# The Siegert relation: a wrong factor 3 and its repair

The attempt in lines (W1)–(W4) below is **wrong**. It gives a complex Gaussian field the fourth moment of a real Gaussian variable, and so doubles the variance of the intensity. The equations with plain numbers are correct.

## Comments on the premises

**At "field".** One polarisation mode is described by a classical complex envelope $E(t)=X(t)+iY(t)$ about a carrier of angular frequency $\omega$. It is normalised so that the intensity $I=|E|^2$ is the optical power. The real oscillating field is

$$u(t)=\sqrt2\,\mathrm{Re}\left[E(t)e^{-i\omega t}\right].$$

Angle brackets denote ensemble averages. The envelope is stationary, with $\langle E\rangle=0$ and mean power $\bar I=\langle I\rangle>0$.

**At "Gaussian".** The values of $X$ and $Y$ at any finite set of times are jointly Gaussian. Their covariances are contained in two complex functions,

$$G(\tau)=\langle E^*(t)E(t+\tau)\rangle,\qquad P(\tau)=\langle E(t)E(t+\tau)\rangle .$$

The normalised correlation functions are $g_1(\tau)=G(\tau)/\bar I$ and $g_2(\tau)=\langle I(t)I(t+\tau)\rangle/\bar I^2$.

**At "circular".** The statistics are unchanged when $E$ is replaced by $e^{i\theta}E$, for any constant $\theta$. At a given time the phase of $E$ is therefore uniformly distributed and independent of $I$. The replacement leaves $G$ alone but multiplies $P$ by $e^{2i\theta}$, so circularity requires $P=0$.

**At "source".** The amplified spontaneous emission of an Er-doped silica fibre, taken behind a polariser and a filter, is represented by a model: a circular Gaussian field with a flat spectrum of assumed full width $B$ = 50 GHz, centred on the carrier. All numerical results below belong to this model. With $\nu$ the frequency offset from the carrier,

$$g_1(\tau)=\frac1B\int_{-B/2}^{B/2}e^{-2\pi i\nu\tau}\,d\nu=\frac{\sin\pi B\tau}{\pi B\tau}.\tag{1}$$

**At "noise".** A detector averages the power over a gate of length $T$ = 100 ps and reports $I_T=T^{-1}\int_0^T I\,dt$. The quantity sought is the relative variance $\varepsilon^2=\mathrm{Var}(I_T)/\bar I^2$. It is the average of $g_2(t-t')-1$ over the square $0\le t,t'\le T$. The function $g_2$ is even, and the pairs of times with separation $\tau$ have weight $2(T-\tau)$, so

$$\varepsilon^2=\frac2T\int_0^T\left(1-\frac\tau T\right)[g_2(\tau)-1]\,d\tau .\tag{2}$$

A number $M$ is defined by the corresponding average of $|g_1|^2$:

$$\frac1M=\frac2T\int_0^T\left(1-\frac\tau T\right)|g_1(\tau)|^2\,d\tau .\tag{3}$$

For the model, Eq. (10) below gives $M$ = 5.57.

## The wrong attempt

The field has zero mean, so its variance is the mean power:

$$\langle|E|^2\rangle=\bar I.\tag{W1}$$

"The fourth moment of a Gaussian is three times the squared variance", hence

$$\langle|E|^4\rangle=3\bar I^2\qquad\text{(wrong)}.\tag{W2}$$

The 3 counts the ways of splitting four factors into two pairs. In $\langle I(t)I(t+\tau)\rangle$ one of these keeps the two times apart and gives $\bar I^2$. The other two link the times, and the attempt gives each the value $|G|^2$, which reproduces (W2) at $\tau=0$:

$$g_2(\tau)=1+2|g_1(\tau)|^2\qquad\text{(wrong)}.\tag{W3}$$

Insertion into Eq. (2) gives

$$\varepsilon^2=\frac2M\qquad\text{(wrong)},\tag{W4}$$

that is, a root-mean-square fluctuation of 59.9 % of the mean power.

## The symptom

**Two checks that give no warning.** Expression (W3) tends to 1 at long delay, and it has its largest value at $\tau=0$. Both properties hold for any positive coefficient of $|g_1|^2$, so neither tests the coefficient.

**The check that fails.** The real field $u$ is a linear combination of $X$ and $Y$, and is therefore a real Gaussian variable. For such a variable the ratio $\langle u^4\rangle/\langle u^2\rangle^2$ is 3. The same ratio can be found from the intensity. With $E=\sqrt I\,e^{i\varphi}$ we have $u=\sqrt{2I}\cos(\varphi-\omega t)$. The phase is uniform and independent of $I$, and the averages of $\cos^2$ and $\cos^4$ are $1/2$ and $3/8$. Hence

$$\langle u^2\rangle=\bar I,\qquad\langle u^4\rangle=\tfrac32\langle|E|^4\rangle .\tag{4}$$

Line (W2) turns this into $\langle u^4\rangle/\langle u^2\rangle^2=9/2$. The attempt thus makes the real field non-Gaussian, in contradiction with the premise from which it started.

## The faulty line

**At (W2).** The quoted rule holds for a real zero-mean Gaussian variable. The modulus $|E|$ is not one, since it is never negative and has a positive mean. The rule applies to $X$ and $Y$ separately. The condition

$$P(0)=\langle X^2\rangle-\langle Y^2\rangle+2i\langle XY\rangle=0$$

makes them uncorrelated, hence independent, each with variance $\bar I/2$. Then

$$\langle|E|^4\rangle=\langle X^4\rangle+2\langle X^2\rangle\langle Y^2\rangle+\langle Y^4\rangle=\left(\tfrac34+\tfrac12+\tfrac34\right)\bar I^2=2\bar I^2 .$$

With this value Eq. (4) gives the required ratio 3. Lines (W3) and (W4) inherit the fault of (W2).

## The mended derivation

**At "sum over pairings".** Let $x_1,\dots,x_m$ be real, zero-mean and jointly Gaussian, with covariances $C_{ij}=\langle x_ix_j\rangle$. The sum $z=\sum_ik_ix_i$ with real coefficients is Gaussian, and completing the square gives $\langle e^z\rangle=e^{\langle z^2\rangle/2}$. Thus

$$\left\langle\exp\sum_ik_ix_i\right\rangle=\sum_{n=0}^\infty\frac1{2^nn!}\left(\sum_{i,j}k_iC_{ij}k_j\right)^n .$$

On the left, the coefficient of $k_1k_2\cdots k_m$ is $\langle x_1\cdots x_m\rangle$. The right side has no terms of odd degree, so odd moments vanish. For $m=2n$ the coefficient comes from the $n$th term. Each division of the indices into pairs occurs there $2^nn!$ times, because the $n$ pairs can be ordered in $n!$ ways and each pair in two ways. This cancels the prefactor and leaves the Isserlis–Wick theorem:

$$\langle x_1\cdots x_{2n}\rangle=\sum_{\text{pairings}}\ \prod_{\text{pairs }(i,j)}\langle x_ix_j\rangle .\tag{5}$$

The first index has $2n-1$ possible partners, the next unpaired one has $2n-3$, and so on, which makes $(2n-1)!!$ pairings. The covariance matrix has not been inverted, so the same variable may appear several times.

**At "real noise".** For a stationary real Gaussian process with zero mean and $C(\tau)=\langle x(t)x(t+\tau)\rangle$, Eq. (5) gives $\langle x^2(t)x^2(t+\tau)\rangle=C(0)^2+2C(\tau)^2$. Therefore

$$\mathrm{Cov}\left[x^2(t),x^2(t+\tau)\right]=2C(\tau)^2 .\tag{6}$$

Here the two pairings that link the times are equal.

**At "complex variables".** Both sides of Eq. (5) are linear in each factor. The theorem therefore holds for complex linear combinations of the $x_i$, including $E$ and $E^*$. Each factor enters its pair as it stands, and no complex conjugate is added. With $E_1=E(t)$ and $E_2=E(t+\tau)$,

$$\langle E_1^*E_1E_2^*E_2\rangle=\langle E_1^*E_1\rangle\langle E_2^*E_2\rangle+\langle E_1^*E_2\rangle\langle E_1E_2^*\rangle+\langle E_1^*E_2^*\rangle\langle E_1E_2\rangle ,$$

or

$$\langle I(t)I(t+\tau)\rangle=\bar I^2+|G(\tau)|^2+|P(\tau)|^2 .\tag{7}$$

There are three pairings, as the attempt said, but the third is $|P|^2$ and not a second $|G|^2$. Circularity removes it, and the Siegert relation follows:

$$\boxed{g_2(\tau)=1+|g_1(\tau)|^2}\tag{8}$$

It holds for one mode of a classical, stationary, zero-mean, circular Gaussian field, whatever the shape of the spectrum. Equations (2) and (3) now give

$$\varepsilon^2=\frac1M .\tag{9}$$

**At "both premises".** Circularity without Gaussian statistics is insufficient: a field of constant modulus and uniform phase is circular and has $g_2=1$. Gaussian statistics without circularity give, from Eq. (7), $g_2(0)=2+|P(0)|^2/\bar I^2$. Since

$$\bar I^2-|P(0)|^2=4\left(\langle X^2\rangle\langle Y^2\rangle-\langle XY\rangle^2\right)\ge0,$$

this lies between 2 and 3. The value 3 requires the covariance determinant of $X$ and $Y$ to vanish. The field is then confined to a line through the origin of the complex plane, and is a real variable times a fixed phase factor. That is the field which (W2) describes.

**At "where the other half goes".** Equation (6) applies to the real field $u$, whose covariance is $C(\tau)=\mathrm{Re}[G(\tau)e^{-i\omega\tau}]$. It gives

$$\mathrm{Cov}\left[u^2(t),u^2(t+\tau)\right]=|G(\tau)|^2+\mathrm{Re}\left[G(\tau)^2e^{-2i\omega\tau}\right].$$

The two terms match the two parts of $u^2=I+\mathrm{Re}[E^2e^{-2i\omega t}]$, which are uncorrelated by circularity. At $\tau=0$ each term equals $\bar I^2$. Half of the variance of $u^2$ thus belongs to the intensity, and half to the part that oscillates at twice the carrier frequency. The attempt assigns both halves to the intensity.

**At "higher moments".** In $\langle|E|^{2n}\rangle$ a pairing survives when every $E$ is joined to an $E^*$. There are $n!$ such pairings, so $\langle I^n\rangle=n!\,\bar I^n$. These are the moments of the exponential density $e^{-I/\bar I}/\bar I$. The real-variable count overstates them by the factor $(2n-1)!!/n!$, which is $3/2$ for $n=2$ and $5/2$ for $n=3$.

## The size of the error in the fibre model

**At "gate".** Insert Eq. (1) into Eq. (3), and put $b=\pi BT$ and $s=\pi B\tau$:

$$\frac1M=\frac2b\int_0^b\left(1-\frac sb\right)\frac{\sin^2s}{s^2}\,ds .$$

Integration by parts gives $\int_0^b s^{-2}\sin^2s\,ds=\mathrm{Si}(2b)-b^{-1}\sin^2b$. The other integral is $\int_0^b s^{-1}\sin^2s\,ds=\tfrac12[\gamma+\ln2b-\mathrm{Ci}(2b)]$. Here Si and Ci are the sine and cosine integrals and $\gamma$ is Euler's constant. Together they give

$$\frac1M=\frac{2\,\mathrm{Si}(2b)}b-\frac{2\sin^2b+\gamma+\ln2b-\mathrm{Ci}(2b)}{b^2}.\tag{10}$$

For long gates $\mathrm{Si}(2b)\to\pi/2$, so $M/(BT)\to1$. The model has $BT$ = 5.0 and $M$ = 5.57.

**At "noise spectrum".** Define the one-sided spectrum of relative intensity noise, for $f\ge0$, as

$$S(f)=2\int_{-\infty}^{\infty}[g_2(\tau)-1]\,e^{2\pi if\tau}\,d\tau .$$

By the convolution theorem, the transform of $|g_1|^2$ is the overlap of the normalised optical spectrum with a copy shifted by $f$. Two rectangles of height $1/B$ overlap over a width $B-f$, so Eq. (8) gives

$$S(f)=\frac2B\left(1-\frac fB\right),\qquad0\le f\le B,\tag{11}$$

and zero above $B$. Its integral is 1, equal to $g_2(0)-1$. Line (W3) doubles $S$ at every frequency.

| Quantity | Wrong | Mended |
|---|---|---|
| $g_2(0)$ | 3 | 2 |
| Relative variance $\varepsilon^2$ | 0.359 | 0.180 |
| Relative fluctuation $\varepsilon$, in % | 59.9 | 42.4 |
| $S(0)$, in 1/Hz | 8.00 × 10⁻¹¹ | 4.00 × 10⁻¹¹ |
| $10\log_{10}[S(0)\cdot1\,\mathrm{Hz}]$, in dB | -101.0 | -104.0 |

The variance is too large by a factor of 2, or 3.01 dB, and the root-mean-square fluctuation by 41.4 %. Neither $B$ nor $T$ enters these ratios, so a longer gate does not reduce them. Conversely, the model's true $S(0)$, read with the wrong formula $S(0)=4/B$, would be assigned a bandwidth of 100 GHz instead of 50 GHz.

The wrong variance $2/M$ is compared with the mended variance $1/M$ as the gate length $T$ is varied, with $M$ from Eq. (10) and $B$ held at 50 GHz. For gates much shorter than $1/B$ the curves level off at 2 and 1, their respective values of $g_2(0)-1$, while for long gates the mended one approaches $1/(BT)$. Averaging lowers both, but they stay a factor of 2 apart at every gate length, including the marked $T$ = 100 ps of the table.

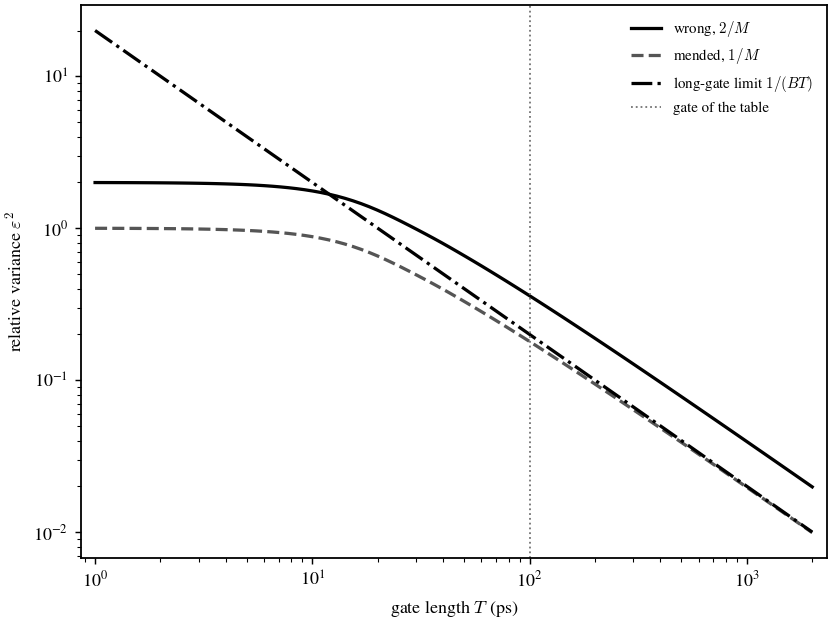

**At "polariser".** Without the polariser, let the model have two independent modes, each with mean power $\bar I/2$ and the same $g_1$. Their intensities add, and so do their intensity covariances, each equal to $\bar I^2|g_1|^2/4$. The total has $g_2=1+\tfrac12|g_1|^2$, with $g_2(0)=3/2$. The slip doubles the covariances and yields $1+|g_1|^2$. The wrong result for two modes thus coincides with the right result for one, and a value $g_2(0)=2$ cannot decide between the two calculations until the number of modes is specified.

**At "photon counts".** Return to one mode, and let the detector count photons with an assumed efficiency $\eta$ = 0.8 at an assumed wavelength $\lambda$ = 1550 nm. For a given $I_T$, take the count $N$ to be Poisson distributed with mean $\eta I_TT\lambda/(hc)$, where $h$ is Planck's constant and $c$ the speed of light. The law of total variance adds the average Poisson variance to the variance of this mean:

$$\mathrm{Var}(N)=\bar N+\frac{\bar N^2}M,\qquad\bar N=\frac{\eta\bar IT\lambda}{hc}.$$

The slip doubles the second term and leaves the first unchanged. With $\delta=\bar N/M$, the count variance is overstated by the factor

$$\frac{1+2\delta}{1+\delta},$$

which rises from 1 towards 2 as the power grows. At an assumed mean power of 10 nW, $\delta$ = 1.12 and the factor is 1.53. At an assumed 1 mW, $\delta$ = 1.12 × 10⁵ and the factor is 2.000.